## Layer growth on a facet: the prefactor of the multinuclear law

A step-free Ag(111) facet of area $S$ receives a train of short potential pulses. During a pulse, nuclei of the next layer form at the rate $J$ per area and time, at random places and independently. Each nucleus grows as a disc of negligible initial size whose edge, a monatomic step, advances at speed $v$. These premises hold alike on every layer. Between pulses nucleation stops and the steps stand still. Time $t$ therefore means accumulated pulse time, and current density means the magnitude of the deposition current density averaged over that time. A complete layer takes the charge $q$ per area.

Two limits bracket the growth.

- **Mononuclear.** If a disc crosses the facet in a time much shorter than the mean wait $1/(JS)$ for a nucleus, one nucleus completes each layer. The layer rate is $JS$ and the mean current density is
$$i_1=qJS. \tag{1}$$
- **Multinuclear.** If many discs merge in each layer, the rate does not depend on $S$. The combination of $J$ and $v$ with the dimension of a rate is $(Jv^2)^{1/3}$, so
$$i_\infty=qC\,(Jv^2)^{1/3}, \tag{2}$$
with a pure number $C$.

The crossover area $S_\times$ is defined as the area at which the two limiting laws intersect. Setting $i_1=i_\infty$ gives
$$S_\times=C\left(\frac{v}{J}\right)^{2/3}. \tag{3}$$
What remains is the value of $C$.

The numbers below belong to a model facet of the Ag(111) kind with one electron per deposited atom. Its assumed parameters are a site density of 1.4 × 10¹⁵ cm⁻², which gives $q$ = 2.24 × 10⁻⁴ C cm⁻², a nucleation rate $J$ = 5 × 10⁵ cm⁻² s⁻¹ and a step speed $v$ = 0.002 cm/s. The facet has the area $S$ = 3.5 × 10⁻⁶ cm², and each pulse lasts 20 ms.

## A wrong attempt

**The following derivation is wrong; its answer for $C$ must not be used.**

Start from a bare facet, far from its rim. A point is still uncovered at time $t$ if no nucleus has formed that could have reached it. A nucleus born at time $s$ reaches the point if it lies within the distance $v(t-s)$. The expected number of such nuclei is
$$\int_0^t J\pi v^2(t-s)^2\,ds=\frac{\pi}{3}Jv^2t^3 .$$
By Poisson statistics the coverage of the first layer is
$$\theta(t)=1-\exp\left(-\frac{\pi}{3}Jv^2t^3\right). \tag{4}$$
The mean time at which a point is covered is
$$t_1=\int_0^\infty(1-\theta)\,dt=\Gamma\!\left(\tfrac43\right)\left(\frac{3}{\pi Jv^2}\right)^{1/3}. \tag{5}$$
Each further layer repeats the first, so a layer is added every $t_1$:
$$\text{steady layer rate}=\frac1{t_1}. \tag{6}$$
Comparison with (2) gives $C=A$, where
$$A=\frac{(\pi/3)^{1/3}}{\Gamma(4/3)}, \tag{7}$$
or $A$ = 1.137. The crossover area of the model facet would be 2.87 × 10⁻⁶ cm².

## The symptom

The recipe "reciprocal of the mean first covering time" can be tried where the steady rate is known. Take growth along a line, with $J_1$ nuclei per length and time, and islands whose two ends move apart, each at speed $v$.

The nuclei that could have reached a given point by time $t$ number $J_1vt^2$ on average. The mean first covering time is therefore
$$\int_0^\infty e^{-J_1vt^2}dt=\frac{\sqrt\pi}{2\sqrt{J_1v}},$$
and the recipe predicts the rate $(2/\sqrt\pi)\sqrt{J_1v}$.

The steady state follows from a count of steps. Let $\rho$ be the number per length of steps moving to the right, and also of steps moving to the left. By a known theorem on one-dimensional polynuclear growth, the two kinds form independent Poisson processes in the steady state of zero mean slope. Opposite steps approach at speed $2v$, so they meet and vanish in pairs at the rate $2v\rho^2$ per length. Each nucleus creates one such pair. Balance requires
$$J_1=2v\rho^2 .$$
Every step that passes a point raises it by one layer, and the steps pass at the rate $2v\rho$. Hence
$$\text{steady layer rate}=2v\rho=\sqrt{2J_1v}. \tag{8}$$

The coefficients of $\sqrt{J_1v}$ are 1.128 from the recipe and 1.414 from the steady state. The recipe is too low by 20.2 percent. It does not deliver a steady rate on a line, and the argument that led to it made no use of the dimension.

## The faulty line

Equations (4) and (5) are correct for the first layer on a bare facet. The fault is line (6), with the claim that each further layer repeats the first.

When the first layer reaches a point, parts of the surroundings have been covered for some time. Nuclei of the second layer may already have formed there, and their discs may already be on their way to the point. The second layer does not start from a uniformly fresh surface, so the wait for it need not have the mean $t_1$.

## The mended derivation

**Height as a chain.** A nucleus of layer $m+1$ forms where layer $m$ is already present, hence inside the spreading disc of some nucleus of layer $m$. Conversely, a nucleus born inside a disc of layer $m$ belongs to layer $m+1$ or higher. The height $h$ at a point and time $t$ is therefore the length of the longest chain of nuclei in which each is born inside the disc of its predecessor and the disc of the last one has reached the point.

Chains from successive time intervals can be joined. The mean height thus satisfies $\langle h(t+s)\rangle\ge\langle h(t)\rangle+\langle h(s)\rangle$ on an unbounded face. With the linear upper bound found below, the limit
$$C=\lim_{t\to\infty}\frac{\langle h(t)\rangle\,t_0}{t},\qquad t_0=(Jv^2)^{-1/3}, \tag{9}$$
exists. It is the prefactor in (2).

**Lower bound.** Look back in time from the given point. The nuclei that can have reached it lie in a cone whose radius is $vu$ at the depth $u$ into the past. Choose the latest nucleus in this cone, then the latest nucleus in the backward cone of that one, and so on. Each depth step $u$ has the survival probability $\exp(-\pi Jv^2u^3/3)$ and the mean $t_1=t_0/A$. This procedure builds a chain with one nucleus per $t_1$ on average, and the longest chain is at least as long. Hence $C\ge A$.

Equality is excluded. Go back instead just to the smallest depth $T_2$ at which the cone contains some chain of two nuclei, then restart from the older member of that pair. The earlier past is still unexamined, so successive depths $T_2$ are independent and $C\ge 2t_0/\langle T_2\rangle$. The depth $T_2$ never exceeds the sum of two steps of the first procedure. With positive probability it is smaller: the latest nucleus $a$ may have none beneath it at first, while a pair $b,c$ beside it is already complete. So $\langle T_2\rangle<2t_1$, and
$$C>A. \tag{10}$$

**Upper bound.** Let $M_n$ be the expected number of chains of $n$ nuclei that end at the given point. With time gaps $u_1,\dots,u_n$ along the chain, each link contributes the disc area $\pi v^2u_k^2$, so
$$M_n=(\pi Jv^2)^n\!\!\int\limits_{u_1+\dots+u_n\le t}\!\! u_1^2\cdots u_n^2\,du_1\cdots du_n
=\frac{(2\pi Jv^2)^n\,t^{3n}}{(3n)!}. \tag{11}$$
The probability of $h\ge n$ is at most $M_n$. For $n\ge ct/t_0$, the inequality $(3n)!\ge(3n/e)^{3n}$ gives
$$M_n\le\left(\frac{B}{c}\right)^{3n},\qquad B=\frac{e\,(2\pi)^{1/3}}{3}. \tag{12}$$
If $c>B$, the sum of these terms over $n\ge ct/t_0$ tends to zero as $t\to\infty$. The mean height then grows no faster than $ct/t_0$. Since this holds for every $c>B$, it follows that $C\le B$.

**Result.** For circular discs and the stated premises,
$$S_\times=C\left(\frac vJ\right)^{2/3},\qquad A<C\le B, \tag{13}$$
with $A$ = 1.137 and $B$ = 1.672. The scaling with $v/J$ survives the correction. The first-layer number $A$ changes its role: it is a strict lower bound on the steady prefactor.

## Size of the error on the facet

For the model facet, the mended value of each quantity lies above the wrong one and does not exceed the upper bound:

| Quantity | Wrong attempt | Upper bound |
|---|---|---|
| Prefactor $C$ | 1.137 | 1.672 |
| Crossover area (cm²) | 2.87 × 10⁻⁶ | 4.21 × 10⁻⁶ |
| Multinuclear layer rate (s⁻¹) | 1.43 | 2.11 |
| Multinuclear current density (mA/cm²) | 0.321 | 0.473 |

The slip makes the crossover area and the multinuclear current density too low. Relative to the true value, the error is greater than zero and at most 32.0 percent.

In the multinuclear limit, one pulse adds at most 0.042 of a layer on average in the steady train. A layer thus builds up over many pulses, and the surface carries unfinished layers from one pulse to the next. 

The error also affects how the facet is classified. Its area of 3.5 × 10⁻⁶ cm² lies above the wrong crossover area, which would place it on the multinuclear side. It lies below the upper bound in the table, so the mended result leaves its side of the crossover undecided until $C$ is known more closely.

The mononuclear current density $i_1$ is compared here with the multinuclear $i_\infty$ for $C=A$ and for $C=B$, as the facet area $S$ varies at fixed $J$ = 5 × 10⁵ cm⁻² s⁻¹, $v$ = 0.002 cm/s and $q$ = 2.24 × 10⁻⁴ C cm⁻². The rising line meets the two levels at 2.87 × 10⁻⁶ cm² and 4.21 × 10⁻⁶ cm², and the area of the model facet lies between these crossings.

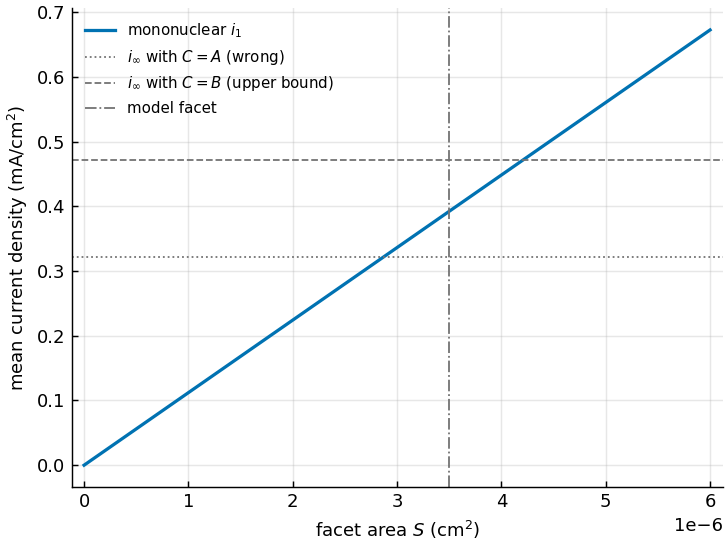

